# A wrong resummation of the quartic oscillator, and its repair

Let $E(w^2,g)$ be the ground-state energy of

$$H=\tfrac12p^2+\tfrac12w^2x^2+gx^4,\qquad \hbar=m=1,\quad g>0,$$

and write $E(g)$ when $w=1$.

## The attempt (wrong)

**Line 1.** The oscillator elements $\langle n|x^4|0\rangle=3/4,\ 3\sqrt2/2,\ \sqrt6/2$ for $n=0,2,4$ give

$$E(g)=\tfrac12+\tfrac34g-\tfrac{21}{8}g^2+O(g^3).$$

**Line 2.** The diagonal Padé approximant matching these terms is

$$P(g)=\frac{1+5g}{2+7g}.$$

**Line 3.** Expecting diagonal approximants to reproduce the large-$g$ behaviour, set $E\approx P$ for all $g$. **Wrong answer:** $E\to5/7$ as $g\to\infty$.

*Predict: can the energy stay finite as the walls close in?*

## The symptom

Put $s=\langle x^2\rangle$. The uncertainty relation gives $\langle p^2\rangle\ge1/(4s)$, and $\langle x^4\rangle\ge s^2$. Dropping the positive harmonic term,

$$E\ge\min_{s>0}\left(\frac1{8s}+gs^2\right)=\tfrac38(2g)^{1/3}.$$

For $g$ above 3.46 this bound exceeds $5/7$, and hence $P$.

*Predict: which line fails, and would a higher order rescue it?*

## The faulty line

Line 3 fails. A ratio of two polynomials of degree $N$ tends to a constant. Unequal degrees give an integer power of $g$, so no fixed-order Padé approximant in $g$ grows as $g^{1/3}$.

## The mended derivation

*Predict: which dilation gives $p^2$ and $gx^4$ the same prefactor?*

Set $x=g^{-1/6}y$ and $p=g^{1/6}p_y$. Then

$$H=g^{1/3}\left(\tfrac12p_y^2+\tfrac12zy^2+y^4\right),\qquad z=w^2g^{-2/3},$$

which gives Symanzik scaling, $E(w^2,g)=g^{1/3}E(z,1)$.

The perturbation $y^2$ is bounded relative to the pure quartic Hamiltonian, whose ground state is nondegenerate. By the Kato–Rellich theorem $E(z,1)$ is analytic near $z=0$, so

$$E(g)=g^{1/3}\sum_{n=0}^\infty b_n\,g^{-2n/3}$$

converges for sufficiently large $g$. Thus $g=\infty$ is a cube-root branch point. Diagonalisation in 20 even oscillator states gives $b_0$ = 0.66799 and, from the slope between $z$ = ±0.001, $b_1$ = 0.1437.

*Predict: what variable can join the two limits?*

Take the root $\Omega>1$ of $\Omega^3-\Omega=6g$, which grows as $(6g)^{1/3}$, and define $u=1-\Omega^{-2}$, so that $0<u<1$. Since $g=u(1-u)^{-3/2}/6$, Line 1 becomes

$$E/\Omega=\tfrac12-\tfrac18u+O(u^2).$$

At the other end, $u\to1$, scaling requires $E/\Omega\to f=b_0/6^{1/3}$. The two-point Padé form in $u$ meeting these three conditions gives

$$E_2=\Omega\left[\frac12-\frac{u}{8(1+cu)}\right],\qquad c=\frac1{4-8f}-1.$$

Here $c$ = −0.0558, so there is no pole for $0\le u\le1$, and $E_2\sim b_0g^{1/3}$ at large $g$.

The repair of Line 3 shows when $E_2$ and $P$ are plotted against $g$ at $w=1$, together with the lower bound $\tfrac38(2g)^{1/3}$ and the diagonalised energies at the three couplings of the cage model below. The two forms agree at weak coupling, but $P$ levels off towards $5/7$ and is already below the bound when that reaches $5/7$ at $g$ = 3.46. The mended $E_2$ stays above the bound, follows the diagonalised points and grows as $g^{1/3}$ at large $g$.

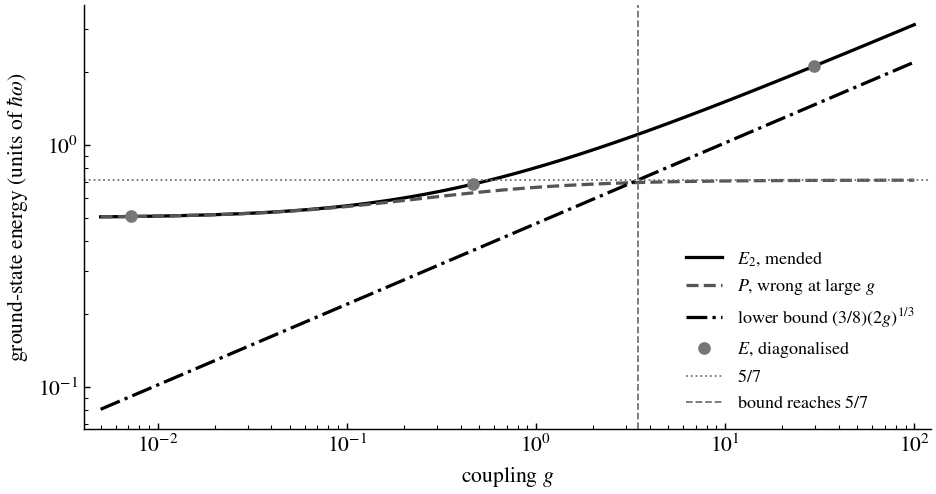

## The size of the error

Model a barium guest rattling in a Ba₈Ga₁₆Ge₃₀ cage by one coordinate $X$, mass $M$ = 137.33 amu, and a static potential $M\omega^2X^2/2+\lambda X^4$. Assume $\lambda$ = 0.5 eV/Å⁴ and the three values of $\hbar\omega$ below; the results belong to this model. Measuring length in $\sqrt{\hbar/M\omega}$ and energy in $\hbar\omega$ gives $w=1$ and $g=\lambda\hbar/(M^2\omega^3)$.

*Predict: does the stiffest or the softest cage suffer most?*

Errors are relative to the diagonalised energy $E$.

| Assumed $\hbar\omega$ (meV) | $g$ | $\hbar\omega E$ (meV) | Error of $P$ (%) | Error of $E_2$ (%) |
|---|---|---|---|---|
| 4 | 0.00724 | 2.02 | −7.7 × 10⁻⁴ | 0.0011 |
| 1 | 0.463 | 0.686 | −7.9 | 0.071 |
| 0.25 | 29.6 | 0.528 | −66 | 0.013 |

The softest cage suffers most. As $\omega\to0$ at fixed $\lambda$, the wrong zero-point energy $\hbar\omega P$ vanishes, whereas scaling leaves $b_0(\hbar^4\lambda/M^2)^{1/3}$ = 0.517 meV.